e AND f LABELS AND THEIR SELECTION RULES, WITH THE F₁, F₂, F₃ LEVELS OF O₂ X ³Σg⁻

The result

J is the total angular momentum without nuclear spin, and parity p = ±1 is the eigenvalue of a level under inversion of all space-fixed positions. Put k = 0 for an even number of electrons and k = ½ for an odd number. The label ε is defined by

p = ε(−1)^(J−k), with ε = +1 for e and ε = −1 for f.

Three statements are to be proved.

(1) Electric dipole lines: e–e and f–f for ΔJ = ±1, e–f for ΔJ = 0.
(2) Internal perturbations connect e with e and f with f, at equal J.
(3) F₁ is e in ²Σ⁺ and f in ²Σ⁻. In ³Σ⁻, F₁ and F₃ are e and F₂ is f.

Here N is the angular momentum without spin. For a doublet, F₁ and F₂ have J = N+½ and N−½. For a triplet, F₁, F₂, F₃ have J = N+1, N, N−1.

ROUTE A: INVERSION IN THE SPACE-FIXED FRAME

Step A1. Parity of a Σ level.
Couple N and S to J. Inversion leaves the space-fixed spin alone. It reverses the molecular axis, which multiplies the rotational function Y_N by (−1)^N. Referred to the reversed axis, the electrons are reflected in a plane containing that axis, which gives s = +1 for Σ⁺ and s = −1 for Σ⁻. Hence

p = s(−1)^N.

Pause and predict: which label does F₁ of ²Σ⁺ get?

Step A2. The F labels.
In F₁ of a doublet N = J−½, so p = s(−1)^(J−½) and ε = s. That is e for ²Σ⁺ and f for ²Σ⁻. In F₂, N = J+½ and ε = −s.

For ³Σ⁻, p = −(−1)^N and k = 0:

F₁: N = J−1, p = +(−1)^J, label e
F₂: N = J, p = −(−1)^J, label f
F₃: N = J+1, p = +(−1)^J, label e

This proves (3).

Step A3. Dipole lines.
The electric dipole is a vector that changes sign under inversion. A nonzero element therefore needs p′p = −1 and ΔJ = 0 or ±1, with J = 0 to 0 excluded. Insert the definition of ε. J′−k and J−k are integers, so their sum and their difference are both even or both odd:

ε′ε(−1)^(J′−J) = −1, so ε′ε = (−1)^(J′−J+1).

Pause and predict: what does ΔJ = 0 give? It gives ε′ε = −1, which is e–f. ΔJ = ±1 gives ε′ε = +1, which is e–e or f–f. This proves (1).

Step A4. Perturbations.
An internal interaction is unchanged by rotation and by inversion of the whole molecule. It connects equal J and equal p, hence equal ε. This proves (2).

ROUTE B: SIGN REVERSAL IN THE MOLECULAR FRAME

Step B1. The basis.
Use |ΛΣ; JΩM⟩ with Ω = Λ+Σ, where Λ and Σ are the axial projections of orbital momentum and spin. The rotational factor is proportional to the complex conjugate of D^J_MΩ. Phases are chosen so that the reflection r in the molecular xz plane, acting on the electrons, gives

r|ΛΣ⟩ = s(−1)^(Λ+S−Σ)|−Λ,−Σ⟩,

with s = ±1 for Σ± and s = +1 for Λ ≠ 0. Since Σ−k is an integer, this phase equals w(−1)^(Ω−k), where w = s(−1)^(S−k).

Define an operator Q that reverses all three projections:

Q|ΛΣ; JΩM⟩ = w|−Λ,−Σ; J,−Ω,M⟩.

As w² = 1, the eigenvalues of Q are ±1.

Step B2. Q is the label.
Inversion turns the molecular frame by π about its y axis and applies r to the electrons. The turn gives (−1)^(J−Ω) and r gives w(−1)^(Ω−k). The product is w(−1)^(J−k), up to one common sign c from the two-valued spin rotation. So inversion = c(−1)^(J−k)Q.

To fix c, take a Σ⁺ state with N = 0 and J = S. It is a space-fixed spin state, whose expansion in the molecular frame has equal coefficients for all Σ. Its parity is +1, while the formula gives c(−1)^(S−k)(−1)^(S−k) = c. Thus c = 1, and the eigenvalue of Q is ε.

Step B3. Dipole lines.
The space-fixed component p of the dipole is a sum over molecular components μ_q, with q = Ω′−Ω. Reflection turns μ_q into (−1)^q μ_−q. The phases of r contribute another (−1)^q, so reversing all projections multiplies the electronic element by w′w. Up to a positive factor that depends on J′ and J alone, the rotational element is

(−1)^(M′−Ω′) (J′, 1, J; −M′, p, M)(J′, 1, J; −Ω′, q, Ω),

where the last two brackets are 3-j symbols, upper row first.

Pause and predict: what happens to it when Ω′, q and Ω change sign?

The 3-j symbol gives (−1)^(J′+J+1), and the phase in front gives +1 for k = 0 and −1 for k = ½. Together they make (−1)^(J′−J+1), because J−k is an integer. For two eigenstates of Q,

⟨ψ′|μ|ψ⟩ = ε′ε⟨Qψ′|μ|Qψ⟩ = ε′ε(−1)^(J′−J+1)⟨ψ′|μ|ψ⟩,

because the factors w′w from Q and from the electronic element cancel. A nonzero element requires ε′ε = (−1)^(J′−J+1), which is (1).

Step B4. Perturbations.
Take the internal Hamiltonian as electronic terms, including spin–orbit and spin–spin coupling, plus rotation B(J−L−S)². Terms that keep Ω are unchanged by r, so they commute with Q. The remaining terms are −B(J₊V₋ + J₋V₊) with V = L+S. Reflection turns V± into −V∓, and the change of Ω by one unit in (−1)^(Ω−k) supplies a second minus sign. The matrix elements of J± keep their value when all projections are reversed. These terms also commute with Q, and all terms are diagonal in J. This proves (2).

Step B5. The F labels from energies.
For a Σ state, let the rotational energy be BN² with N = J−S. In a doublet, Ω = ±½ gives equal diagonal elements B(J+½)² and the coupling −B(J+½). The plus combination has the energy

B(J+½)(J−½) = BN(N+1) with N = J−½.

It is F₁, and Q gives it ε = w = s, as (3) states.

For ³Σ⁻, w = (−1)(−1) = +1. Add the spin–spin term (2λ/3)(3S_z² − S²), and let J ≥ 1.

Pause and predict: how many combinations of Ω = 1, 0, −1 are even under Q?

Two are even: |0⟩ and (|1⟩+|−1⟩)/√2. One is odd: (|1⟩−|−1⟩)/√2. With X = J(J+1), the energies are

e: B(X+1) − λ/3 ± √[(B−λ)² + 4B²X]
f: BX + 2λ/3

At λ = 0 the e energies become BJ(J−1) and B(J+1)(J+2), which are F₁ with N = J−1 and F₃ with N = J+1. The f energy becomes BJ(J+1), which is F₂. For J = 0 the state |0⟩ remains, and it is F₃ with label e. This completes (3).

In the λ = 0 states, with the |0⟩ coefficients taken positive, the spin–spin term has the F₁–F₃ element −λ√X/(J+½). It mixes e with e and leaves F₂ alone.

Worked numbers: take J = 2 and an assumed model ratio λ/B = 1.5. The e levels lie at 1.576B and 11.42B, and the f level at 7.000B. These are energies of the model, before any restriction from nuclear exchange.

The two e levels are compared with the f level at J = 2 as λ/B varies, with a vertical line at the ratio 1.5 of the worked numbers. The f level rises in a straight line, while the e levels follow curves, because the spin–spin term mixes F₁ with F₃ and leaves F₂ alone. Toward large λ/B the upper e level draws close to the f level but stays above it.

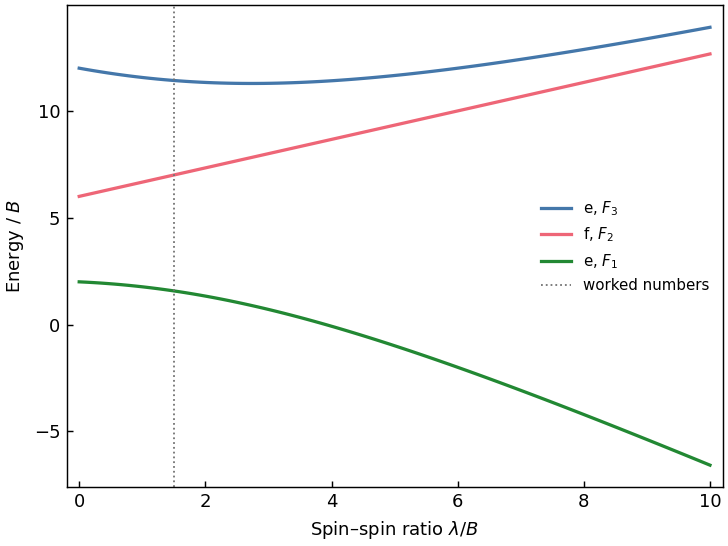

WHAT THE LABELS SAY ABOUT O₂ X ³Σg⁻

Take two identical nuclei of spin zero. Exchanging them equals total inversion followed by inversion of the electrons alone. The second factor is +1 for a g state, so exchange symmetry requires p = +1. Then −(−1)^N = +1, and N is odd. F₁ and F₃ have even J and label e. F₂ has odd J and label f.

Pause and predict: can an electric dipole line join two of these levels?

It cannot, since all of them have p = +1. The magnetic dipole is a vector that is even under inversion, so it obeys ε′ε = (−1)^(J′−J). Within one N it can join F₂ to F₁ and F₂ to F₃, both e–f with |ΔJ| = 1.

Raman scattering by a symmetric polarizability tensor, also even under inversion, follows the same sign rule, with J changing by at most two units. Labels agree for even ΔJ and differ for odd ΔJ.

WHAT EACH ROUTE ASSUMES

Both routes assume an isolated linear molecule without external fields, a J that excludes nuclear spin, and levels of definite J and parity.

Route A assumes in addition that the dipole is an odd vector and that internal interactions are invariant under rotation and inversion. For the F labels it assumes a Σ state with N and S coupled to J. A continuous increase of spin coupling from zero cannot change these labels, because parity has two discrete values and is conserved throughout.

Route B assumes the separation into electronic and rotational factors, the stated phases, a spin-free dipole operator and the Hamiltonian of step B4. States may be mixtures of different Λ, Σ and S. For the F labels it assumes the rotational energy BN², with the spin–spin term added for the triplet.